Question: Why should peeling one layer off a crystal cost the bulk binding energy, and how does that compare with cleaving it?

I want to estimate the energy needed to lift a monolayer off a thick crystal of 2H-WSe₂ before transferring it to a substrate. Three energies per unit area seem relevant: the interlayer binding energy of the bulk, the exfoliation energy of the top layer, and the cleavage energy for splitting the crystal in two. Are they the same quantity? The top layer has neighbours on one side while a layer in the bulk has them on both, so why isn't the exfoliation energy half the bulk binding energy? And peeling and cleaving each open a single gap, so why would they differ? I would like a derivation for rigid layers, including the case of layers that attract as 1/d⁴, and a numerical example.

Answer

For rigid layers, the exfoliation energy of a thick crystal equals the bulk binding energy per layer, and the proof needs no force law. The cleavage energy is a different quantity. If the layers attract in pairs as the inverse fourth power of their distance and are held apart by hard contact, cleaving costs ζ(3)/ζ(4) ≈ 1.11 times as much as peeling. A power-law repulsion in place of the hard contact keeps the first equality and raises this ratio. Here is the derivation of each statement.

1. Premises and definitions

All energies are per unit area of a layer. They are static energies, without thermal or vibrational parts. A cost of separation is counted as positive when work has to be supplied. I write Σ(n=1..N) for a sum over n from 1 to N, and Σ(n≥N) for a sum from N to infinity.

Premise 1. The layers are identical, flat, rigid and laterally infinite. A layer has the same internal geometry in the crystal as on its own, and there are no edges.

Premise 2. Every slab keeps the spacing d and the stacking of the bulk crystal. A symmetry operation of the bulk, such as a translation or a screw rotation, carries each layer into the next. Any N consecutive layers, taken as a free slab, therefore have the same energy, which I call U(N). Thus U(1) is the energy of a free monolayer, and I set U(0) = 0.

Premise 3. Slabs that are infinitely far apart do not interact, so their energies add.

By Premise 3, the cost of separating a slab of M + N layers into one of M layers and one of N layers is

W(M, N) = U(M) + U(N) − U(M + N).   (1)

This is a difference between the energies of two states, so it does not depend on the path along which the pieces are separated. Taking the top layer off a slab of N layers is the special case

X(N) = W(1, N − 1) = U(1) + U(N − 1) − U(N).   (2)

With U(0) = 0 this gives X(1) = 0: a layer that is already free costs nothing to remove.

The three energies in the question are three different limits. The exfoliation energy is the cost of taking one layer off a thick crystal:

E_exf = lim X(N) as N → ∞.   (3)

The bulk binding energy is the cost of taking a thick crystal completely apart into free layers, divided by the number of layers:

E_b = lim [N U(1) − U(N)]/N as N → ∞.   (4)

The cleavage energy is the cost of splitting a thick crystal into two thick pieces:

E_cl = lim W(M, N) as M, N → ∞.   (5)

E_cl is counted per unit area of the cut. The cut makes two faces, so their mean surface energy is E_cl/2.

Premise 4. The limit (3) exists and is finite. This is what gives meaning to the exfoliation energy of a thick crystal without a statement of its thickness. Section 4 proves it for layers that interact in pairs.

2. Exfoliation energy equals binding energy

Take a slab of N layers apart by removing the top layer again and again. The first removal costs X(N), the next X(N − 1), and so on. When the expressions (2) are added, each intermediate slab energy appears once with a plus sign and once with a minus sign:

Σ(n=1..N) X(n) = N U(1) + Σ(n=1..N) [U(n − 1) − U(n)] = N U(1) − U(N).   (6)

Divide by N:

[N U(1) − U(N)]/N = (1/N) Σ(n=1..N) X(n).   (7)

The left side is the quantity whose limit defines E_b. The right side is the average of the first N peeling costs. It remains to show that this average has the same limit as the peeling costs themselves.

Choose any δ > 0. By Premise 4 there is an n₀ such that |X(n) − E_exf| < δ for every n > n₀. Let K be the sum of |X(n) − E_exf| over the first n₀ terms, a finite number that does not depend on N. For N > n₀ the triangle inequality gives

|(1/N) Σ(n=1..N) X(n) − E_exf| ≤ K/N + δ.

As N grows, K/N tends to zero, and δ can be chosen as small as we please. The average therefore converges to E_exf. Hence the limit (4) exists, and

E_exf = E_b.   (8)

No form of the interaction entered this proof. It holds under Premises 1 to 4 whether or not the energy is a sum over pairs of layers.

3. Thicker flakes and cleavage

To compare cleaving with peeling, add up the amounts by which the successive peeling costs fall short of their limit:

F(N) = Σ(n=1..N) [E_b − X(n)].   (9)

By (6), F(N) = N E_b − N U(1) + U(N), which can be rearranged to

U(N) = N [U(1) − E_b] + F(N).   (10)

By (4), the bracket is the energy of one layer in the bulk. So F(N) is the excess energy of a free slab over the same number of bulk layers. When (10) is put into (1), the terms proportional to the number of layers cancel:

W(M, N) = F(M) + F(N) − F(M + N).   (11)

First keep M = k fixed and let N grow. The difference F(N + k) − F(N) consists of k terms of the sum (9), and each tends to zero by (3) and (8). Therefore

lim W(k, N) = F(k) as N → ∞.   (12)

F(k) is thus also the cost of lifting a flake of k layers off a thick crystal. For k = 1, equation (9) gives F(1) = E_b, in agreement with (8).

Premise 5. F(N) has a finite limit F(∞). Section 4 proves this too for layers that interact in pairs.

Now let both M and N grow in (11). The right side tends to F(∞) + F(∞) − F(∞), so

E_cl = F(∞) = E_b + Σ(n≥2) [E_b − X(n)].   (13)

Equations (10) and (13) show why opening one gap can have two different costs. A thick crystal has an energy proportional to its number of layers, plus a constant E_cl that belongs to its two faces. After peeling, it still has two faces, and the net change is that one bulk layer has become a free layer, at the cost E_b. After cleaving, the number of layers in thick slabs is unchanged, and there are two more faces, at the cost E_cl.

4. Layers that interact in pairs

A value for E_cl/E_b requires a model of the interaction.

Premise 6. The interaction energy is a sum over pairs of layers, and two layers a distance z apart contribute φ(z) per unit area. Write

wₙ = −φ(nd)

for the binding of a pair that is n spacings apart, so that wₙ is positive when the pair lowers the energy. The series Σ(n≥1) n |wₙ| is taken to converge.

A slab of N layers contains N − 1 pairs one spacing apart, N − 2 pairs two spacings apart, and in general N − n pairs n spacings apart. Its energy is

U(N) = N U(1) − Σ(n=1..N−1) (N − n) wₙ.   (14)

Put this into (2). The coefficient of wₙ is (N − n) − (N − 1 − n) = 1 for every n from 1 to N − 1, so

X(N) = Σ(n=1..N−1) wₙ.   (15)

The top layer loses one partner at each distance. The series converges by Premise 6, which proves Premise 4. The binding energy can be found separately from (4) and (14):

[N U(1) − U(N)]/N = Σ(n=1..N−1) wₙ − (1/N) Σ(n=1..N−1) n wₙ.

The last sum is bounded, so its contribution vanishes as N → ∞. Both routes give the same series, as (8) requires:

E_exf = E_b = Σ(n≥1) wₙ.   (16)

Subtracting (15) from (16) gives the shortfall for a slab of finite thickness:

E_b − X(N) = Σ(n≥N) wₙ.   (17)

To obtain F(k), add (17) for N = 1, …, k. A given wₙ appears once for each N that exceeds neither n nor k, which is min(n, k) times. Hence

F(k) = Σ(n≥1) min(n, k) wₙ = k E_b − Σ(n=1..k−1) (k − n) wₙ.   (18)

Each term of the first sum is bounded in magnitude by n |wₙ|, so by dominated convergence the limit k → ∞ may be taken term by term. This proves Premise 5 and gives

E_cl = Σ(n≥1) n wₙ.   (19)

The factor n can also be counted directly. Number the layers above the cut i = 1, 2, … and those below it j = 1, 2, …, both starting at the cut. Layers i and j are i + j − 1 spacings apart, and the equation i + j − 1 = n has n solutions in positive integers. So cleaving separates one pair of nearest neighbours, two pairs of second neighbours, three pairs of third neighbours, and so on, whereas peeling separates one pair of each kind.

The difference of (19) and (16) is

E_cl − E_b = Σ(n≥2) (n − 1) wₙ.   (20)

The nearest-neighbour term has dropped out. If the interaction stops at nearest neighbours, the three energies in the question coincide. If all the wₙ are positive, then F(k + 1) − F(k) = Σ(n≥k+1) wₙ is positive as well. The cost of a flake then rises with every added layer, from E_b for a monolayer toward E_cl for a thick piece.

5. Where the factor of two goes

A layer deep in the crystal does have two partners at each distance. Removing it while all the other layers stay in place costs

2 Σ(n≥1) wₙ = 2 E_b,

which is twice the exfoliation energy. But this process leaves an empty slot, so its final state is not an intact crystal with one layer fewer.

Number the layers outward from the slot as before. Layers i and j on opposite sides are now i + j spacings apart, so there are n − 1 pairs at n spacings. The two halves are bound across the slot by Σ(n≥2) (n − 1) wₙ, which is E_cl − E_b by (20). Once the slot is closed they are bound by E_cl. Closing it therefore releases E_b, and the net cost of the whole process is

2 E_b − E_b = E_b.

This equals the cost of peeling, as it must, because both processes end with one free layer and an intact crystal. The bulk binding energy per layer is half of 2 E_b because each pair is shared between two layers.

6. Attraction as the inverse fourth power

Model each layer as a uniform sheet with σ centres per unit area. Let two centres in different sheets, a distance r apart, have an energy C/rᵖ with p > 2. One centre at height z above a sheet sees 2πσρ dρ centres in a ring of radius ρ, all at the distance r = √(ρ² + z²). Integrate over the rings with the substitution t = ρ² + z², and multiply by σ to get the energy per unit area:

σ² C ∫(0..∞) 2πρ (ρ² + z²)^(−p/2) dρ = πσ² C ∫(z²..∞) t^(−p/2) dt = 2πσ² C/[(p − 2) zᵖ⁻²].   (21)

A dispersion attraction −C₆/r⁶ between centres thus gives

φ(z) = −A/z⁴, with A = πσ² C₆/2.   (22)

This attraction lowers the energy without bound as the spacing shrinks, so something must fix d. In this section let it be a hard contact: φ is infinite for z < d and is given by (22) for z ≥ d. The energy is then lowest at the spacing d, and the contact adds nothing to it. With the abbreviation u = A/d⁴,

wₙ = u/n⁴.

The Riemann zeta function is ζ(p) = Σ(n≥1) 1/nᵖ for p > 1. The series in Premise 6 is u ζ(3), which is finite, and (16) and (19) become

E_exf = E_b = ζ(4) u,   E_cl = ζ(3) u.   (23)

Both A and d cancel from the ratio. Using ζ(4) = π⁴/90,

E_cl/E_exf = ζ(3)/ζ(4) = 90 ζ(3)/π⁴ = 1.1106.   (24)

In this model, cleaving costs 11.1 percent more per unit area than peeling.

7. A repulsion that sets the spacing

Now replace the hard contact by a repulsion that contributes to the energy:

φ(z) = −A/z⁴ + B/zᵐ, with A > 0, B > 0 and m > 4.   (25)

By (21), a repulsion between centres that falls as 1/r¹² gives the case m = 10. For a bulk crystal with a trial spacing s, the interaction energy per layer is

e(s) = Σ(n≥1) φ(ns) = −ζ(4) A/s⁴ + ζ(m) B/sᵐ.

Its derivative is

de/ds = [4 ζ(4) A − m ζ(m) B/sᵐ⁻⁴]/s⁵.

The bracket increases with s and passes once from negative to positive values, so e has a single minimum. Take the bulk spacing d to be this minimum, which is the condition of zero external stress. By Premise 2, all slabs keep that spacing. Setting the bracket to zero and writing u = A/d⁴ again,

B/dᵐ = b u, with b = 4 ζ(4)/[m ζ(m)].   (26)

The pair bindings are then

wₙ = u (1/n⁴ − b/nᵐ),   (27)

and (16) and (19) give

E_exf = E_b = [ζ(4) − b ζ(m)] u = (1 − 4/m) ζ(4) u,   (28)

E_cl = [ζ(3) − b ζ(m − 1)] u.   (29)

Define Q(p) = ζ(p − 1)/ζ(p), so that Q(4) is the ratio (24). By (26), equation (29) reads E_cl = [Q(4) − (4/m) Q(m)] ζ(4) u. Dividing by (28),

E_cl/E_exf = [m Q(4) − 4 Q(m)]/(m − 4) = Q(4) + 4 [Q(4) − Q(m)]/(m − 4).   (30)

The sign of the last term follows from the sign of Q(4) − Q(m). Put the two fractions over the positive denominator ζ(4) ζ(m). The numerator is a double sum over positive integers n and j:

ζ(3) ζ(m) − ζ(4) ζ(m − 1) = Σ(n, j) (n − j)/(n⁴ jᵐ).

The terms with n = j vanish. Combining each remaining term with the one in which n and j are exchanged turns the sum into

Σ(n > j) (n − j) (1/jᵐ⁻⁴ − 1/nᵐ⁻⁴)/(n j)⁴.

For m > 4 every term is positive, so Q(4) > Q(m). Also Q(m) > 1, because the series for ζ(m − 1) exceeds that for ζ(m) in every term after the first. Equation (30) therefore gives

Q(4) < E_cl/E_exf < Q(4) + 4 [Q(4) − 1]/(m − 4).   (31)

So ζ(3)/ζ(4) is a lower bound on the ratio for the whole family (25), and the ratio tends to it as m → ∞. In that limit at fixed u and d, the repulsion b u (d/z)ᵐ tends to zero for z ≥ d and to infinity for z < d, which is the hard contact of section 6.

8. Numerical illustration for 2H-WSe₂

The compiled lattice constants of 2H-WSe₂ at 300 K are a = 3.282 Å and c = 12.96 Å (as listed in arXiv:1605.07067). The label 2H denotes a hexagonal cell containing two layers. The spacing is therefore d = c/2 = 6.48 Å, and the area of the in-plane unit cell is S = (√3/2) a² = 9.33 Å².

Represent each layer by one sheet at its mid-plane, and let the sheets interact through (25). I assume the exponent m = 10 and the attraction strength u = 0.5 J/m², which corresponds to A = u d⁴ = 55.0 eV Å². The pair law and these two parameters are assumptions, so the energies below belong to a model with the lattice of WSe₂ and are not measured properties of the material.

Equation (26) gives b = 0.4325. Since b < 1, all the pair bindings (27) are positive. The first three are

w₁ = 0.2838 J/m²,   w₂ = 0.0310 J/m²,   w₃ = 0.0062 J/m².

In the table, X(N) from (15) is the cost of taking one layer off a slab of N layers, and F(N) from (18) is the cost of taking a flake of N layers off a thick crystal. The last row holds the limits (28) and (29).

N      X(N) in J/m²     F(N) in J/m²
1      0                0.3247
2      0.2838           0.3656
3      0.3148           0.3756
5      0.3229           0.3811
10     0.3245           0.3835
∞      0.3247           0.3843

The X column ends at the value with which the F column begins, since both entries describe a monolayer leaving a thick crystal. For a slab of ten layers, the peeling cost is within 0.060 percent of that value.

The sums (15) and (18) for X(N) and F(N) are plotted for m = 10 and u = 0.5 J/m², as smooth curves through their values at whole numbers of layers. The peeling cost X(N) rises from zero and levels off at E_exf = E_b within a few layers. The flake cost F(N) starts at that level and climbs more slowly toward E_cl, so the gap between the two plateaus is the extra cost (20) of cleaving, which comes entirely from pairs beyond nearest neighbours.

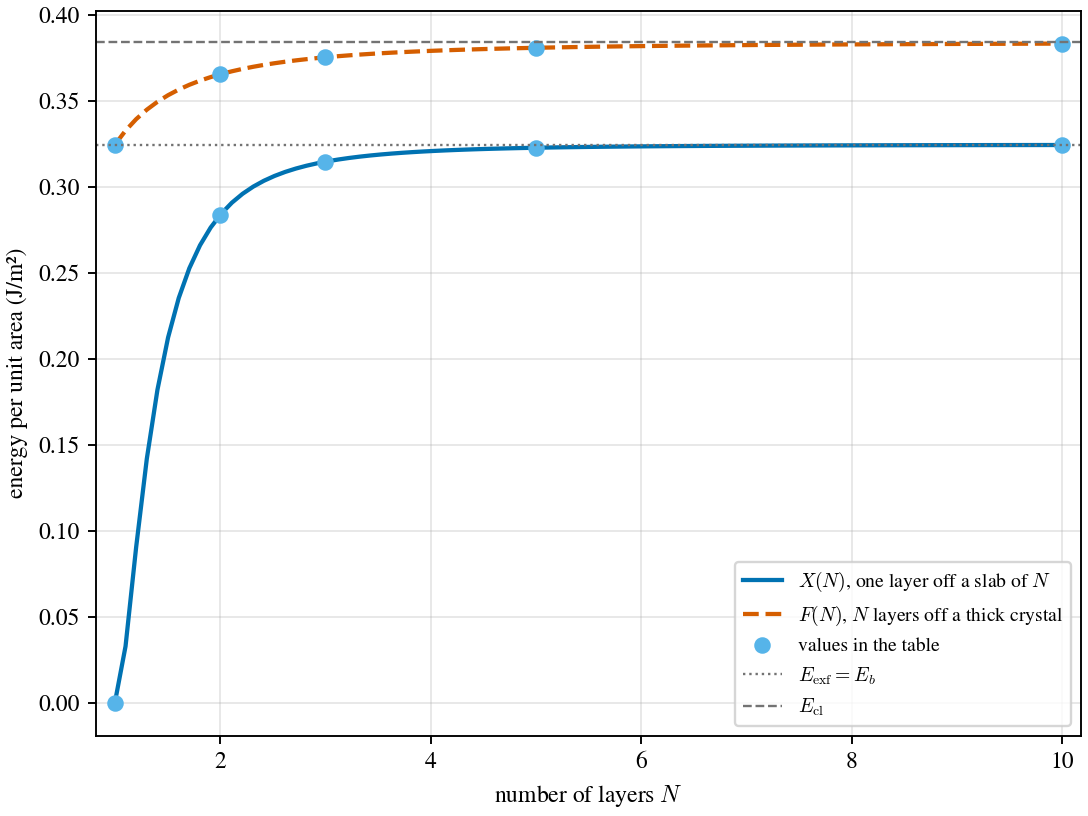

For the thick crystal, the model gives

E_exf = E_b = 0.325 J/m² = 20.3 meV/Å², or 189 meV per in-plane cell,

E_cl = 0.384 J/m² = 24.0 meV/Å², or 224 meV per in-plane cell.

The mean surface energy of the two faces is E_cl/2 = 0.192 J/m², and the ratio (30) is E_cl/E_exf = 1.184.

With the same u and a hard contact, (23) gives E_exf = 0.541 J/m² and E_cl = 0.601 J/m². The difference E_cl − E_exf is 0.0599 J/m² with the hard contact and 0.0596 J/m² with the repulsion. It changes by less than one percent, because the repulsion between nearest neighbours drops out of (20). The exfoliation energy itself is reduced by the factor 1 − 4/m = 3/5, and this reduction is what raises the ratio of cleavage to exfoliation energy from 1.11 to 1.18.